# Reflectance of an absorbing mirror at the critical angle

A mirror of complex refractive index $n=1-\delta+i\beta$, illuminated from vacuum at the grazing angle $\sqrt{2\delta}$, reflects in the small-angle limit a fraction of the incident power that is fixed by the ratio $\beta/\delta$. We derive this fraction from Maxwell's equations, work out how it depends on the ratio, and obtain the first correction to the limit for each polarization.

## Premises and conventions

1. **Geometry.** Vacuum fills the half-space $z<0$ and the mirror fills the half-space $z>0$. The boundary $z=0$ is plane and abrupt, and it carries no free surface charge or surface current.

2. **Medium.** The mirror is homogeneous, isotropic and nonmagnetic. Its response is linear and local, so that at the frequency of the light it is described by one complex relative permittivity $n^2$.

3. **Incident wave.** A monochromatic plane wave of angular frequency $\omega$ arrives from the vacuum. Its wavelength is $\lambda$ and its wavenumber is $k=\omega/c=2\pi/\lambda$. The plane of incidence is the $xz$ plane. The grazing angle $\theta$ is measured from the surface, in radians, with $0<\theta\le\pi/2$.

4. **Signs.** We use SI units. Physical fields are the real parts of complex amplitudes multiplied by $e^{-i\omega t}$. The refractive index is written

$$
n=1-\delta+i\beta,\qquad 0<\delta<1,\quad \beta>0 .
$$

With these signs a wave $e^{inkz}$ has the modulus $e^{-\beta kz}$, so positive $\beta$ means attenuation. The relative permittivity is

$$
n^2=(1-\delta)^2-\beta^2+2i\beta(1-\delta), \tag{1}
$$

and its imaginary part is positive. We denote the ratio of the two optical constants by

$$
\eta=\frac{\beta}{\delta}.
$$

The small-angle limit is a further premise, which is stated after the reflection problem has been solved for arbitrary $\theta$.

## The fields on the two sides of the boundary

Let $N$ be the local index, equal to 1 in the vacuum and to $n$ in the mirror. Under premises 2 and 4 the two curl equations of Maxwell are

$$
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0N^2\,\mathbf E . \tag{2}
$$

The incident wave varies along the surface as $e^{ikx\cos\theta}$ and does not depend on $y$. The boundary conditions must hold at every point of the plane $z=0$, so the reflected and transmitted waves share this dependence on $x$ and $y$.

When nothing depends on $y$, the six equations (2) separate into two independent sets. One set couples $E_y$, $H_x$ and $H_z$ and is called s polarization. The other couples $H_y$, $E_x$ and $E_z$ and is called p polarization. In each set we write the single $y$ component as $\psi(z)\,e^{ikx\cos\theta}$, so that $\psi$ is an electric amplitude for s and a magnetic amplitude for p. The other tangential field follows from the $x$ component of the appropriate equation in (2):

$$
H_x=\frac{i}{\omega\mu_0}\frac{\partial E_y}{\partial z}\quad(\text{s}),\qquad
E_x=-\frac{i}{\omega\varepsilon_0N^2}\frac{\partial H_y}{\partial z}\quad(\text{p}). \tag{3}
$$

Within either half-space $N$ is constant, and the divergence of (2) shows that both fields are free of divergence there. Taking the curl of one equation in (2) and inserting the other then gives the Helmholtz equation for each Cartesian component, with wavenumber $Nk$. The derivative along $x$ contributes $-k^2\cos^2\theta$, which leaves

$$
\psi''+k^2\left(N^2-\cos^2\theta\right)\psi=0 , \tag{4}
$$

where a prime denotes $d/dz$.

In the vacuum the bracket equals $\sin^2\theta$. The solution is the sum of the incident wave, of amplitude $\psi_0$, and a reflected wave:

$$
\psi=\psi_0\left(e^{ikz\sin\theta}+r\,e^{-ikz\sin\theta}\right),\qquad z<0 . \tag{5}
$$

This equation defines the amplitude reflection coefficient $r$.

In the mirror the solutions are $e^{\pm ikwz}$, with $w^2=n^2-\cos^2\theta$. By (1), $w^2$ lies in the upper half of the complex plane. One of its square roots therefore lies in the first quadrant and the other in the third. We call the first-quadrant root $w$. The solution $e^{-ikwz}$ then grows without bound with depth and must be discarded, because the mirror is semi-infinite and contains no source. What remains is

$$
\psi=\psi_0\,\tau\,e^{ikwz}\quad(z>0),\qquad
w=\sqrt{n^2-\cos^2\theta},\quad \operatorname{Re}w>0,\quad \operatorname{Im}w>0 , \tag{6}
$$

where $\tau$ is the amplitude transmission coefficient. Every complex square root below is taken in the first quadrant in the same way.

## The reflection coefficient

By premise 1 the tangential components of $\mathbf E$ and $\mathbf H$ are continuous at $z=0$. Continuity of the $y$ component makes $\psi$ continuous. By (3), continuity of the $x$ component makes $\psi'$ continuous for s polarization and $\psi'/N^2$ continuous for p polarization. We insert (5) and (6) and divide the derivative condition by $ik\psi_0\sin\theta$. Both polarizations then obey the same pair of equations,

$$
1+r=\tau,\qquad 1-r=\zeta\,\tau , \tag{7}
$$

in which $\zeta$ stands for

$$
\zeta_s=\frac{w}{\sin\theta}\qquad\text{or}\qquad
\zeta_p=\frac{w}{n^2\sin\theta}=\frac{\zeta_s}{n^2}. \tag{8}
$$

Adding the two equations (7) gives $2=(1+\zeta)\tau$, and the first of them then gives $r$:

$$
r=\frac{1-\zeta}{1+\zeta},\qquad \tau=\frac{2}{1+\zeta}. \tag{9}
$$

These are the Fresnel formulas, written for the grazing angle.

The denominator cannot vanish, because $\zeta$ has a positive real part. For s polarization this follows directly from (6). For p polarization we use $n^2=w^2+\cos^2\theta$ to write

$$
\frac{1}{\zeta_p}=\sin\theta\left(w+\frac{\cos^2\theta}{w}\right).
$$

Both $w$ and $1/w$ have positive real parts. The same is therefore true of $1/\zeta_p$, and hence of $\zeta_p$.

## From amplitude to power

The reflectance $R$ is the fraction of the incident energy flux through the surface that returns to the vacuum. The time-averaged Poynting vector is $\tfrac12\operatorname{Re}(\mathbf E\times\mathbf H^*)$. With (3) its normal component becomes

$$
S_z=\frac{\operatorname{Im}(\psi^*\psi')}{2\omega\mu_0}\quad(\text{s}),\qquad
S_z=\frac{\operatorname{Im}(\psi^*\psi'/N^2)}{2\omega\varepsilon_0}\quad(\text{p}). \tag{10}
$$

In the vacuum, (5) gives

$$
\psi^*\psi'=ik\sin\theta\,|\psi_0|^2\left[1-|r|^2+r^*e^{2ikz\sin\theta}-r\,e^{-2ikz\sin\theta}\right].
$$

The last two terms in the bracket are a number minus its complex conjugate, so their sum is imaginary. After multiplication by the factor $i$ in front they are real, and they drop out of (10). The net flux is thus proportional to $1-|r|^2$, the incident flux minus the reflected flux, and $R=|r|^2$ for both polarizations.

Since $|1\mp\zeta|^2=1+|\zeta|^2\mp2\operatorname{Re}\zeta$, equation (9) yields

$$
R=\frac{1+|\zeta|^2-2\operatorname{Re}\zeta}{1+|\zeta|^2+2\operatorname{Re}\zeta}. \tag{11}
$$

We call (11), with $\zeta$ taken from (8), the full Fresnel reflectance. Its complement is

$$
1-R=\frac{4\operatorname{Re}\zeta}{|1+\zeta|^2}=|\tau|^2\operatorname{Re}\zeta . \tag{12}
$$

Inserting (6) in (10) at $z=0$ and dividing by the incident flux gives the same expression $|\tau|^2\operatorname{Re}\zeta$. Hence $1-R$ is the fraction of the power that enters the mirror. The field vanishes at great depth, so all of this power is absorbed. Because $\operatorname{Re}\zeta>0$, the reflectance is less than 1 whenever $\beta>0$.

## The critical angle and the small-angle limit

Let $\beta$ tend to zero for a moment. Then $w^2=(1-\delta)^2-\cos^2\theta$ is real, and it changes sign at the angle $\theta_c$ given by

$$
\cos\theta_c=1-\delta . \tag{13}
$$

Below this angle $w$ and $\zeta$ are imaginary, and (11) gives $R=1$, which is total external reflection. Above it $w$ and $\zeta$ are real and positive, and $R<1$. For an absorbing mirror we keep (13) as the definition of the critical angle.

Because $1-\cos\theta_c=2\sin^2(\theta_c/2)$, the definition can be solved as $\theta_c=2\arcsin\sqrt{\delta/2}$. The series $\arcsin y=y+y^3/6+\dots$ then gives

$$
\theta_c=\theta_0\left[1+\frac{\delta}{12}+O(\delta^2)\right],\qquad \theta_0=\sqrt{2\delta}. \tag{14}
$$

The angle $\theta_0$ is the natural scale of the problem, and we measure the grazing angle in this unit:

$$
u=\frac{\theta}{\theta_0}. \tag{15}
$$

The last premise can now be stated.

5. **Small-angle limit.** We let $\delta$ tend to zero while $\eta>0$ and $u>0$ are held fixed. Then $\beta=\eta\delta$ and $\theta=u\sqrt{2\delta}$ tend to zero with it.

To take this limit, we write $w^2=\sin^2\theta+(n^2-1)$, so that by (8)

$$
\zeta_s^2=1+\frac{n^2-1}{\sin^2\theta}. \tag{16}
$$

The index is $n=1-\delta(1-i\eta)$. The numerator and the denominator of the fraction in (16) are therefore

$$
n^2-1=-2\delta(1-i\eta)+\delta^2(1-i\eta)^2,\qquad
\sin^2\theta=2\delta u^2+O(\delta^2).
$$

Both are of first order in $\delta$, and their quotient has the finite limit $-(1-i\eta)/u^2$. The limit of $\zeta_s^2$ is then $(u^2-1+i\eta)/u^2$. It lies in the upper half-plane, where the first-quadrant root is continuous, so we may take the limit under the root. Moreover $n^2$ tends to 1, so by (8) $\zeta_p$ has the same limit as $\zeta_s$. For both polarizations

$$
\zeta\to\frac{q}{u},\qquad r\to\frac{u-q}{u+q},\qquad q=\sqrt{u^2-1+i\eta}. \tag{17}
$$

Multiplying numerator and denominator by $\theta_0$ restores the original variables:

$$
r=\frac{\theta-\sqrt{\theta^2-2\delta+2i\beta}}{\theta+\sqrt{\theta^2-2\delta+2i\beta}}.
$$

Equation (17) shows that the three quantities $\theta$, $\delta$ and $\beta$ enter the limiting reflection coefficient through the two combinations $u$ and $\eta$. Fixing the angle as a multiple of $\theta_0$ leaves $\eta$ as the single parameter.

## The value at the critical angle

At $\theta=\theta_0$ we have $u=1$. At $\theta=\theta_c$ we have $u\to1$, by (14). Since (17) is continuous in $u$, the two angles give the same limit.

For $u=1$ the real part under the root in (17) vanishes, and $q^2=i\eta$. The first-quadrant root of $i$ is $e^{i\pi/4}=(1+i)/\sqrt2$. The limiting value of $\zeta$ is therefore

$$
\zeta_0=\sqrt{i\eta}=(1+i)\sqrt{\frac{\eta}{2}},\qquad
|\zeta_0|^2=\eta,\qquad 2\operatorname{Re}\zeta_0=\sqrt{2\eta}. \tag{18}
$$

Inserting the last two quantities in (11) gives the reflectance at the critical angle, which we denote by $R_c$:

$$
R_c=\frac{1+\eta-\sqrt{2\eta}}{1+\eta+\sqrt{2\eta}}. \tag{19}
$$

We multiply numerator and denominator by $\delta$ and use $\delta\sqrt{2\eta}=\sqrt{2\delta\beta}$. The result is

$$
\boxed{\,R_c=\frac{\delta+\beta-\sqrt{2\delta\beta}}{\delta+\beta+\sqrt{2\delta\beta}}\,} \tag{20}
$$

It holds under premises 1 to 5, for s and for p polarization. The form (19) shows that it is a function of $\beta/\delta$ alone. If $\delta$ and $\beta$ are both multiplied by the same factor, the angle $\theta_0$ is multiplied by the square root of that factor and $R_c$ is unchanged. The wavelength affects $R_c$ through the ratio of the optical constants and in no other way.

## Dependence on the ratio of the optical constants

### Symmetry and minimum

Dividing the numerator and the denominator of (19) by $1+\eta$ gives

$$
R_c=\frac{1-g}{1+g},\qquad g=\frac{\sqrt{2\eta}}{1+\eta}=\frac{\sqrt2}{\eta^{1/2}+\eta^{-1/2}}. \tag{21}
$$

The last form is unchanged when $\eta$ is replaced by $1/\eta$. Two mirrors whose values of $\delta$ and $\beta$ are interchanged therefore have the same $R_c$, each at its own critical angle.

The reflectance falls as $g$ rises, and

$$
\frac{dg}{d\eta}=\frac{1-\eta}{\sqrt{2\eta}\,(1+\eta)^2}.
$$

Thus $g$ rises from zero for $\eta<1$, reaches its greatest value $1/\sqrt2$ at $\eta=1$, and falls back toward zero for $\eta>1$. Correspondingly $R_c$ falls from 1 to a minimum at $\beta=\delta$ and then returns toward 1. The minimum is

$$
R_{c,\min}=\frac{\sqrt2-1}{\sqrt2+1}=3-2\sqrt2 ,
$$

which equals 0.172. In the small-angle limit no choice of the optical constants brings the reflectance at the critical angle below this value. The two ends of the range can be read from (9): for small $\eta$ the quantity $\zeta_0$ is small and $r$ approaches $+1$, while for large $\eta$ it is large and $r$ approaches $-1$.

### The ratio that yields a given reflectance

Equation (21) can be inverted. A prescribed $R_c$ between the minimum and 1 fixes $g=(1-R_c)/(1+R_c)$. Squaring the relation between $g$ and $\eta$ gives the quadratic equation $g^2(1+\eta)^2=2\eta$, whose roots are

$$
\eta_\pm=\frac{1-g^2\pm\sqrt{1-2g^2}}{g^2}. \tag{22}
$$

Their product is 1, as the symmetry requires. If it is known that $\beta<\delta$, the smaller root applies and $R_c$ determines the ratio uniquely.

For $R_c=1/2$ we have $g=1/3$ and $\eta_\pm=8\pm3\sqrt7$. A mirror with $\beta<\delta$ therefore reflects at least half of the incident power at the critical angle if and only if $\beta/\delta$ does not exceed $8-3\sqrt7$, which equals 0.0627.

### Weak absorption

From (21), $1-R_c=2g/(1+g)=2g-2g^2+O(g^3)$. For small $\eta$ we have $g=\sqrt{2\eta}+O(\eta^{3/2})$, and so

$$
1-R_c=2\sqrt{2\eta}-4\eta+O(\eta^{3/2}). \tag{23}
$$

The loss at the critical angle begins with the square root of $\beta/\delta$.

At a fixed angle below the critical one the dependence is different. For $u<1$, expansion of the root in (17) in powers of $\eta$ gives

$$
q=i\sqrt{1-u^2}+\frac{\eta}{2\sqrt{1-u^2}}+O(\eta^2).
$$

With $\zeta=q/u$, equation (12) reads $1-R=4u\operatorname{Re}q/|u+q|^2$. At zeroth order in $\eta$ the denominator is $u^2+(1-u^2)=1$. Hence

$$
1-R=\frac{2u\,\eta}{\sqrt{1-u^2}}+O(\eta^2),\qquad u<1 . \tag{24}
$$

Here the loss is linear in $\eta$. The coefficient diverges as $u$ approaches 1, because the series for $q$ is one in powers of $\eta/(1-u^2)$. At $u=1$ the linear law (24) is replaced by the square-root law (23).

### The slope of the reflectance curve

Since $q^2=u^2-1+i\eta$, we have $dq/du=u/q$. It follows that

$$
\frac{d}{du}\ln(u\pm q)=\frac{1\pm u/q}{u\pm q}=\pm\frac1q ,
$$

and (17) gives $d\ln r/du=-2/q$. Now $\ln R=2\operatorname{Re}\ln r$, so

$$
\frac{d\ln R}{du}=-4\operatorname{Re}\frac1q,\qquad
\left.\frac{d\ln R}{du}\right|_{u=1}=-\frac{4}{\sqrt{2\eta}}, \tag{25}
$$

where the second form uses $1/\zeta_0=(1-i)/\sqrt{2\eta}$. The real part of $1/q$ is positive, so the limiting reflectance decreases monotonically with angle. The smaller $\eta$ is, the steeper is its relative decrease at the critical angle.

## Where the lost power goes

By (6), $|\psi|^2$ decays with depth as $e^{-z/\Lambda}$, with $\Lambda=1/(2k\operatorname{Im}w)$. At the critical angle, to leading order in $\delta$, equations (8) and (18) give $w=\theta_0\zeta_0=(1+i)\sqrt\beta$. The penetration depth is then

$$
\Lambda=\frac{1}{2k\sqrt\beta}=\frac{\lambda}{4\pi\sqrt\beta}, \tag{26}
$$

which does not contain $\delta$.

The absorbed power can now be found by summing the dissipation over depth. By Poynting's theorem, the mean power dissipated per unit volume is $\tfrac12\omega\varepsilon_0\operatorname{Im}(n^2)\,|\mathbf E|^2$. Take s polarization, for which $|\mathbf E|^2=|\psi_0\tau|^2e^{-z/\Lambda}$. To leading order $\operatorname{Im}(n^2)=2\beta$, and the integral over depth is $\omega\varepsilon_0\beta\Lambda|\psi_0\tau|^2$. The incident power per unit area of the surface is $\tfrac12\varepsilon_0c\,|\psi_0|^2\sin\theta$, with $\sin\theta$ replaced by $\theta_0$ at this order. The absorbed fraction is the quotient of the two:

$$
A=\frac{2k\beta\Lambda}{\theta_0}\,|\tau|^2
=\sqrt{\frac{\eta}{2}}\;\frac{4}{1+\eta+\sqrt{2\eta}} . \tag{27}
$$

The second step uses (26) for $\Lambda$, and (9) with (18) for $|\tau|^2$. Comparison with (19) shows that $A=1-R_c$, so the dissipation accounts for the whole of the power that is not reflected.

Equation (27) also explains the square root in (23). For small $\eta$ the factor $|\tau|^2$ tends to 4. The dissipation per unit depth is proportional to $\beta$, while the depth over which it acts is proportional to $\beta^{-1/2}$. Their product is proportional to $\beta^{1/2}$.

## The first correction to the limit

For finite $\delta$ the full Fresnel reflectance differs from (20), and it depends on the polarization and on whether the angle is $\theta_c$ or $\theta_0$. We obtain these differences to first order in $\delta$ at fixed $\eta$. In (16), both $(n^2-1)/\delta$ and $\sin^2\theta/\delta$ are power series in $\delta$, and the second begins with the nonzero term $2u^2$. Hence $\zeta$ is a smooth function of $\delta$ and $u$ near $\delta=0$, $u=1$, and a Taylor expansion is justified.

Consider first the angle $\theta_c$. By (13), $\sin^2\theta_c=\delta(2-\delta)$ and

$$
w^2=n^2-(1-\delta)^2=i\beta\,(2-2\delta+i\beta).
$$

Dividing the second expression by the first gives, before any expansion,

$$
\zeta_s^2=i\eta\left[1-\frac{\delta\,(1-i\eta)}{2-\delta}\right]. \tag{28}
$$

We take the square root and expand it, noting that $1-i\eta=1-\zeta_0^2$. For p polarization we multiply further by $n^{-2}=1+2\delta(1-i\eta)+O(\delta^2)$. This gives

$$
\begin{aligned}
\zeta_s&=\zeta_0\left[1-\tfrac14\,\delta\,(1-\zeta_0^2)+O(\delta^2)\right],\\
\zeta_p&=\zeta_0\left[1+\tfrac74\,\delta\,(1-\zeta_0^2)+O(\delta^2)\right].
\end{aligned} \tag{29}
$$

By (9), a small change $\Delta\zeta$ changes $\ln r$ by $-2\,\Delta\zeta/(1-\zeta^2)$. The factor $1-\zeta_0^2$ in (29) cancels against this denominator, leaving

$$
\Delta\ln r_s=\tfrac12\,\delta\,\zeta_0,\qquad
\Delta\ln r_p=-\tfrac72\,\delta\,\zeta_0 .
$$

The change in $\ln R$ is twice the real part, and by (18) $\delta\operatorname{Re}\zeta_0=\sqrt{\delta\beta/2}$. Therefore

$$
\begin{aligned}
R_s(\theta_c)&=R_c\left[1+\sqrt{\delta\beta/2}+O(\delta^2)\right],\\
R_p(\theta_c)&=R_c\left[1-7\sqrt{\delta\beta/2}+O(\delta^2)\right].
\end{aligned} \tag{30}
$$

At this order the s reflectance lies above the limit, and the p reflectance lies below it by seven times as much.

Now move from $\theta_c$ to $\theta_0$. According to (14) this lowers $u$ by $\delta/12$, to first order. The shift is already of first order in $\delta$, so its effect may be evaluated with the limiting slope (25), which is common to both polarizations. The product of shift and slope raises $\ln R$ by $\delta/(3\sqrt{2\eta})$. Thus

$$
\begin{aligned}
R_s(\theta_0)&=R_c\left[1+\sqrt{\delta\beta/2}+\frac{\delta}{3\sqrt{2\eta}}+O(\delta^2)\right],\\
R_p(\theta_0)&=R_c\left[1-7\sqrt{\delta\beta/2}+\frac{\delta}{3\sqrt{2\eta}}+O(\delta^2)\right].
\end{aligned} \tag{31}
$$

The first-order terms are small compared with 1 when both $7\sqrt{\delta\beta/2}$ and $\delta/(3\sqrt{2\eta})$ are small. At fixed $\eta$ each is proportional to $\delta$. The dependence on $\beta/\delta$ alone is therefore a property of the limit, and it is lost at the next order.

## Numerical illustration: a metal mirror in the extreme ultraviolet

Consider a grazing-incidence mirror at the wavelength 13.5 nm. In place of a ruthenium mirror we take a model metal that obeys premises 1 to 4, with the assumed round values $\delta=$ 0.10 and $\beta=$ 0.02. All the numbers that follow belong to this model and are not measured properties of ruthenium.

The ratio of the optical constants is $\eta=$ 0.200. The small-angle critical angle is $\theta_0=$ 0.447 rad, or 25.6 degrees, and (13) gives $\theta_c=$ 0.451 rad, or 25.8 degrees.

The two combinations that enter (20) are $\delta+\beta=$ 0.120 and $\sqrt{2\delta\beta}=$ 0.0632. Their difference divided by their sum is

$R_c=$ 0.310.

This lies between the minimum $3-2\sqrt2$ and one half, in agreement with the fact that $\eta$ lies between $8-3\sqrt7$ and 1. In the same limit the mirror absorbs the fraction 0.690 of the incident power, and the penetration depth (26) is 7.60 nm. By (25), the logarithmic slope of the reflectance at the critical angle has the magnitude 0.247 per degree.

The corrections are governed by $\sqrt{\delta\beta/2}=$ 0.0316 and $\delta/(3\sqrt{2\eta})=$ 0.0527. For comparison we also evaluate the full Fresnel reflectance. At $\theta_c$, equations (6) and (8) give $\zeta_s=$ 0.306 + 0.310 $i$ and $\zeta_p=$ 0.394 + 0.365 $i$, to be inserted in (11). The values at $\theta_0$ follow in the same way.

| Angle | Polarization | Small-angle limit (20) | First order (30), (31) | Full Fresnel (11) |
|---|---|---|---|---|
| $\theta_c$ | s | 0.3097 | 0.3195 | 0.3204 |
| $\theta_c$ | p | 0.3097 | 0.2412 | 0.2407 |
| $\theta_0$ | s | 0.3097 | 0.3358 | 0.3368 |
| $\theta_0$ | p | 0.3097 | 0.2575 | 0.2568 |

At both angles the limiting value lies between the full s and p reflectances of the model. At $\theta_c$ the s reflectance exceeds $R_c$ by 3.5 percent of $R_c$, and the p reflectance falls short of it by 22 percent of $R_c$. With the first-order terms included, the result (20) reproduces all four full Fresnel values to a relative error of less than 1 percent.

The limiting reflectance $R_c$ forms a symmetric valley when plotted against $\eta$ on a logarithmic axis, with its minimum $3-2\sqrt2$ at $\beta=\delta$. The full Fresnel reflectances (11), drawn at $\theta_c$ with $\delta=$ 0.10 held fixed and $\beta$ varied, approach it for weak absorption but do not share its symmetry. At the ratio of the model metal, $\eta=$ 0.200, the s curve lies just above the limit and the p curve well below it.

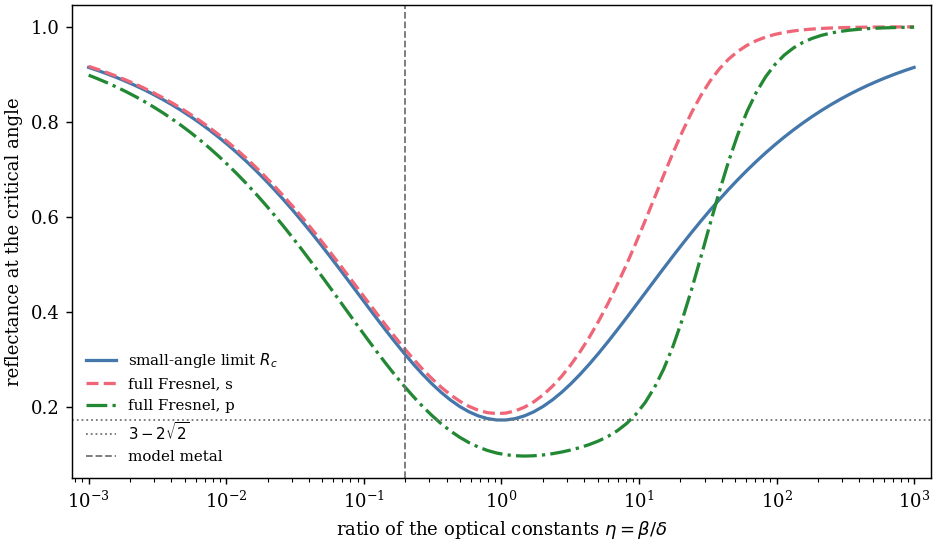

